\section*{Copper yield when the copper(I) complex also sheds its ligand}

Copper can be deposited from a copper(I) diketonate by disproportionation,
\begin{equation}
2\,\mathrm{Cu(hfac)L(g)} \rightleftharpoons \mathrm{Cu(s)} + \mathrm{Cu(hfac)_2(g)} + \mathrm{L(g)} + \mathrm{L(g)},
\label{eq:disp}
\end{equation}
where hfac is hexafluoroacetylacetonate and L is vinyltrimethylsilane. In a closed vessel the reacted fraction $x$ of the precursor follows from
\begin{equation}
K=\frac{P_0\,x^3}{2(1-x)^2},
\label{eq:ideal}
\end{equation}
and the copper yield is $Y=x/2$. This result assumes that all copper(I) remaining in the gas still carries its ligand. Here you will drop that assumption, derive the first correction to the yield, and evaluate it for a model at 430 K.

At each line marked \textbf{Predict}, cover what follows and commit to an answer before reading on.

\subsection*{1. Premises and conventions}

The vessel has constant gas volume $V$ and constant temperature $T$. The gases are ideal. The deposit is pure copper with unit activity. The vessel is charged with $n_0$ moles of Cu(hfac)L and nothing else, and
\begin{equation}
P_0=\frac{n_0RT}{V}
\end{equation}
is the pressure that this charge would exert if every molecule stayed intact.

The fraction $x$ counts the precursor consumed by reaction (\ref{eq:disp}). Two moles of precursor give one mole of metal, so the metal obtained per mole of copper supplied is $Y=x/2$. The other half of the reacted copper leaves as Cu(hfac)$_2$.

Equilibrium constants are written in pressure units. With the standard pressure $p^\circ=100000$ Pa and the standard Gibbs energy $\Delta G_1^\circ$ of reaction (\ref{eq:disp}) as written,
\begin{equation}
K=\frac{P_{\mathrm{Cu(hfac)_2}}\,P_{\mathrm L}^2}{P_{\mathrm{Cu(hfac)L}}^2}
=p^\circ\exp\left(-\frac{\Delta G_1^\circ}{RT}\right).
\label{eq:K}
\end{equation}
Three pressures stand in the numerator and two in the denominator, so $K$ has the unit of pressure.

\subsection*{2. Find the assumption}

\textbf{Predict.} Write the three partial pressures in terms of $x$. Which of them rely on the ligand staying attached?

If reaction (\ref{eq:disp}) is the sole reaction, then
\begin{equation}
P_{\mathrm{Cu(hfac)L}}=P_0(1-x),\qquad
P_{\mathrm{Cu(hfac)_2}}=\frac{P_0x}{2},\qquad
P_{\mathrm L}=P_0x .
\label{eq:idealp}
\end{equation}
Inserting these in (\ref{eq:K}) gives (\ref{eq:ideal}).

The assumption enters twice. The first pressure sets all unreacted copper(I) equal to intact Cu(hfac)L. The third says that free ligand comes from disproportionation alone. The second pressure follows from the definition of $x$ and does not need the assumption.

\subsection*{3. Let the ligand go}

Now admit the gas-phase dissociation
\begin{equation}
\mathrm{Cu(hfac)L(g)}\rightleftharpoons\mathrm{Cu(hfac)(g)}+\mathrm{L(g)},
\qquad
K_d=\frac{P_{\mathrm{Cu(hfac)}}\,P_{\mathrm L}}{P_{\mathrm{Cu(hfac)L}}}
=p^\circ\exp\left(-\frac{\Delta G_2^\circ}{RT}\right).
\label{eq:diss}
\end{equation}
Let $y$ be the fraction of the charge present as free Cu(hfac) at equilibrium.

\textbf{Predict.} How do the pressures in (\ref{eq:idealp}) change?

Each dissociated molecule removes one Cu(hfac)L and adds one L:
\begin{equation}
\begin{array}{ll}
P_{\mathrm{Cu(hfac)L}}=P_0(1-x-y), & P_{\mathrm{Cu(hfac)}}=P_0y,\\[4pt]
P_{\mathrm{Cu(hfac)_2}}=P_0x/2, & P_{\mathrm L}=P_0(x+y).
\end{array}
\label{eq:fullp}
\end{equation}
The two equilibrium conditions become
\begin{equation}
\frac{K}{P_0}=\frac{x(x+y)^2}{2(1-x-y)^2},
\qquad
\kappa\equiv\frac{K_d}{P_0}=\frac{y(x+y)}{1-x-y}.
\label{eq:two}
\end{equation}

\textbf{Predict.} Free Cu(hfac) can also disproportionate, $2\,\mathrm{Cu(hfac)}\rightleftharpoons\mathrm{Cu(s)}+\mathrm{Cu(hfac)_2}$. Does this demand a third condition?

It does not. This reaction is (\ref{eq:disp}) minus twice (\ref{eq:diss}), so its equilibrium constant is $K/K_d^2$. It is satisfied whenever both conditions in (\ref{eq:two}) are. The extra route to copper brings no new equation for the final state.

\subsection*{4. Derive the first correction}

\textbf{Predict.} At fixed $K$ and $P_0$, does dissociation raise or lower the copper yield?

Let $x_0$ be the solution of (\ref{eq:ideal}), and write $x=x_0+\delta$. Both $\delta$ and $y$ vanish when $\kappa=0$. Take the logarithm of the first condition in (\ref{eq:two}):
\begin{equation}
\ln x+2\ln(x+y)-2\ln(1-x-y)=\ln\frac{K}{P_0}+\ln 2 .
\end{equation}
The right side is fixed. Keeping terms of first order in $\delta$ and $y$ gives
\begin{equation}
\frac{\delta}{x_0}+\frac{2(\delta+y)}{x_0}+\frac{2(\delta+y)}{1-x_0}=0 .
\label{eq:lin}
\end{equation}
Multiply by $x_0(1-x_0)$. The last two terms combine to $2(\delta+y)$, and
\begin{equation}
(3-x_0)\,\delta+2y=0,\qquad \delta=-\frac{2y}{3-x_0}.
\label{eq:dy}
\end{equation}
Since $0<x_0<1$ and $y>0$, the shift is negative: dissociation lowers the yield.

\textbf{Predict.} What is $y$ to first order in $\kappa$?

In the second condition of (\ref{eq:two}), $y$ is already a first-order quantity, so $x+y$ may be replaced by $x_0$:
\begin{equation}
y=\kappa\,\frac{1-x_0}{x_0}.
\end{equation}
The first corrections to the reacted fraction and to the yield are therefore
\begin{equation}
\delta=-\frac{K_d}{P_0}\,\frac{2(1-x_0)}{x_0(3-x_0)},
\qquad
\delta Y=-\frac{K_d}{P_0}\,\frac{1-x_0}{x_0(3-x_0)} .
\label{eq:first}
\end{equation}

Equation (\ref{eq:lin}) also shows the cause. The driving terms are $2y/x_0$, from the added ligand, and $2y/(1-x_0)$, from the lost Cu(hfac)L. Their sum is $2y/[x_0(1-x_0)]$. The added ligand thus supplies the share $1-x_0$ of the shift, and the lost precursor supplies the share $x_0$. Both push reaction (\ref{eq:disp}) back to the left.

\subsection*{5. How large is it at 430 K?}

The numbers below belong to a model. Its assumed parameters are a precursor pressure $P_0=100$ Pa and standard Gibbs energies at this temperature of $\Delta G_1^\circ=22$ kJ/mol and $\Delta G_2^\circ=35$ kJ/mol. They give
\begin{equation}
K=213\ \mathrm{Pa},\qquad K_d=5.60\ \mathrm{Pa},\qquad \kappa=0.0560.
\end{equation}

Start with the uncorrected result. Equation (\ref{eq:ideal}) has the root $x_0=0.710$, so the yield is 35.5 percent of the copper supplied.

\textbf{Predict.} Insert $x_0$ and $\kappa$ in (\ref{eq:first}). By how many percentage points does the yield fall?

The first correction lowers the yield by 1.00 percentage points, to 34.5 percent. Relative to the uncorrected yield, this is a loss of 2.82 percent. The lost precursor accounts for 71.0 percent of the shift and the added ligand for the rest.

The size depends on the assumed $\Delta G_2^\circ$. The table repeats the calculation for two further assumed values, with all other inputs unchanged. The column headed ``full'' comes from solving both conditions in (\ref{eq:two}) without expansion, by the method of the next section.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Delta G_2^\circ$ & $K_d$ & fall in $Y$, first order & fall in $Y$, full\\
(kJ/mol) & (Pa) & (percentage points) & (percentage points)\\
\hline
30 & 22.7 & 4.05 & 3.80\\
35 & 5.60 & 1.00 & 0.984\\
40 & 1.38 & 0.247 & 0.246\\
\hline
\end{tabular}
\end{center}

In all three rows the first-order formula gives a slightly larger fall than the full solution. For the middle row the excess is 1.6 percent of the full shift.

\subsection*{6. Solve without expanding}

\textbf{Predict.} Which single variable would turn (\ref{eq:two}) into explicit formulas?

Use the ratio of free ligand to intact precursor,
\begin{equation}
u=\frac{P_{\mathrm L}}{P_{\mathrm{Cu(hfac)L}}}=\frac{x+y}{1-x-y},
\qquad x+y=\frac{u}{1+u}.
\end{equation}
The conditions in (\ref{eq:two}) then read $x/2=K/(P_0u^2)$ and $y=K_d/(P_0u)$. Adding $x$ and $y$ gives
\begin{equation}
P_0=(1+u)\left(K\,\frac{2}{u^3}+\frac{K_d}{u^2}\right).
\label{eq:pu}
\end{equation}
Written out in powers of $1/u$, the right side is a sum of falling terms without a constant, so it decreases steadily from infinity to zero as $u$ grows. Each $P_0$ therefore has one solution $u$.

This form settles the sign of the effect beyond first order. At fixed $u$, a larger $K_d$ raises the right side of (\ref{eq:pu}). To keep $P_0$ fixed, $u$ must increase, and then $x/2=K/(P_0u^2)$ must decrease. Hence dissociation lowers the yield for every positive $K_d$ under the stated premises.

For the main model, (\ref{eq:pu}) gives $u=2.48$, $x=0.690$ and $y=0.0226$. The yield is 34.5 percent.

\subsection*{7. Change the precursor pressure}

\textbf{Predict.} Equation (\ref{eq:ideal}) says that $x_0$ approaches 1 as $P_0$ approaches zero. Does the yield still approach one half when dissociation is included?

First look at the correction. Use (\ref{eq:ideal}) to eliminate $P_0$ from (\ref{eq:first}):
\begin{equation}
\delta=-\frac{K_d}{K}\,\frac{x_0^2}{(1-x_0)(3-x_0)} .
\label{eq:nop}
\end{equation}
As $P_0$ falls, $x_0$ rises. The numerator grows and both factors in the denominator shrink, so the correction grows. It diverges as $x_0$ approaches 1, which shows that the expansion cannot describe that limit at fixed $K_d/K$.

Now use the full solution. Define $\beta$ by $2\beta=K_d/K$ and insert (\ref{eq:pu}) in $x/2=K/(P_0u^2)$:
\begin{equation}
x=\frac{u}{(1+u)(1+\beta u)} .
\label{eq:xu}
\end{equation}
When $P_0$ approaches zero, $u$ grows without bound and $x$ tends to zero. The limiting law is
\begin{equation}
\frac{x}{2P_0}\to\frac{K}{K_d^2}\qquad(P_0\to0).
\end{equation}
The yield goes to zero instead of one half, because at low pressure the charge ends up as free Cu(hfac) and free ligand.

\textbf{Predict.} The yield also falls to zero at high pressure, where $u$ approaches zero. Where is its maximum?

Write the inverse of (\ref{eq:xu}) as
\begin{equation}
\frac1x=1+\beta+\frac1u+\beta u .
\end{equation}
The sum $1/u+\beta u$ is smallest at $u=1/\sqrt\beta$, where it equals $2\sqrt\beta$. Therefore
\begin{equation}
Y_{\max}=\frac{1}{2(1+\sqrt\beta)^2},
\qquad
P_0^{*}=K_d(1+\sqrt\beta)^2,
\qquad 2\beta=\frac{K_d}{K}.
\label{eq:max}
\end{equation}
The second formula is (\ref{eq:pu}) evaluated at the maximum.

For the main model the maximum yield is 40.2 percent, at $P_0^{*}=6.96$ Pa. At that same pressure, (\ref{eq:ideal}) would predict 44.6 percent. Lowering the precursor pressure below $P_0^{*}$ reduces the yield.

At which precursor pressures does dissociation matter for the copper yield? The plot shows the yield against $P_0$ from (\ref{eq:ideal}) and from the full solution, with $T=430$ K, $\Delta G_1^\circ=22$ kJ/mol and $\Delta G_2^\circ=35$ kJ/mol held fixed. The two curves nearly coincide at high pressure and separate as $P_0$ falls: without dissociation the yield keeps rising towards one half, while the full solution passes through its maximum at $P_0^{*}$ and then drops towards zero.

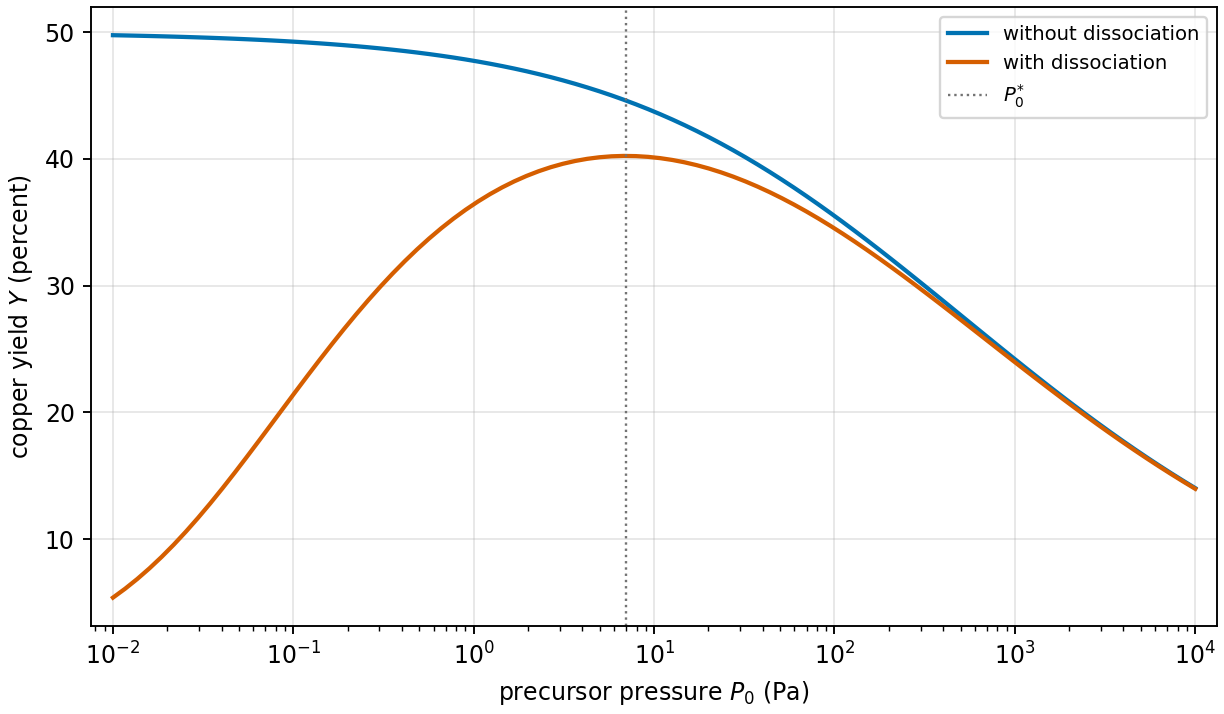

\subsection*{8. Two exercises with answers}

\textbf{Exercise 1.} Someone measures the total pressure $P$ at equilibrium and infers the reacted fraction by assuming no dissociation. Is the inferred value too high or too low?

\emph{Answer.} Adding the pressures in (\ref{eq:fullp}) gives
\begin{equation}
P=P_0\left(1+\frac{x}{2}+y\right).
\end{equation}
Without dissociation one would read $x_{\mathrm{app}}=2(P/P_0-1)$. In fact this quantity equals $x+2y$, so it is too high. The main model gives $x_{\mathrm{app}}=0.735$, while the true value is $x=0.690$. The apparent value even exceeds $x_0=0.710$: dissociation raises the total pressure while it lowers the copper yield.

\textbf{Exercise 2.} How large must $\Delta G_2^\circ$ be for the first correction to change the yield by a relative amount $f=0.01$ in magnitude?

\emph{Answer.} Set $|\delta|/x_0=f$ in (\ref{eq:first}) and solve for the dissociation constant:
\begin{equation}
K_d=f\,P_0\,\frac{x_0^2(3-x_0)}{2(1-x_0)},
\qquad
\Delta G_2^\circ=RT\ln\frac{p^\circ}{K_d}.
\end{equation}
With the other parameters of the main model, $K_d=1.99$ Pa and $\Delta G_2^\circ=38.7$ kJ/mol. A larger $\Delta G_2^\circ$ makes $K_d$ smaller and brings the first correction below the chosen tolerance.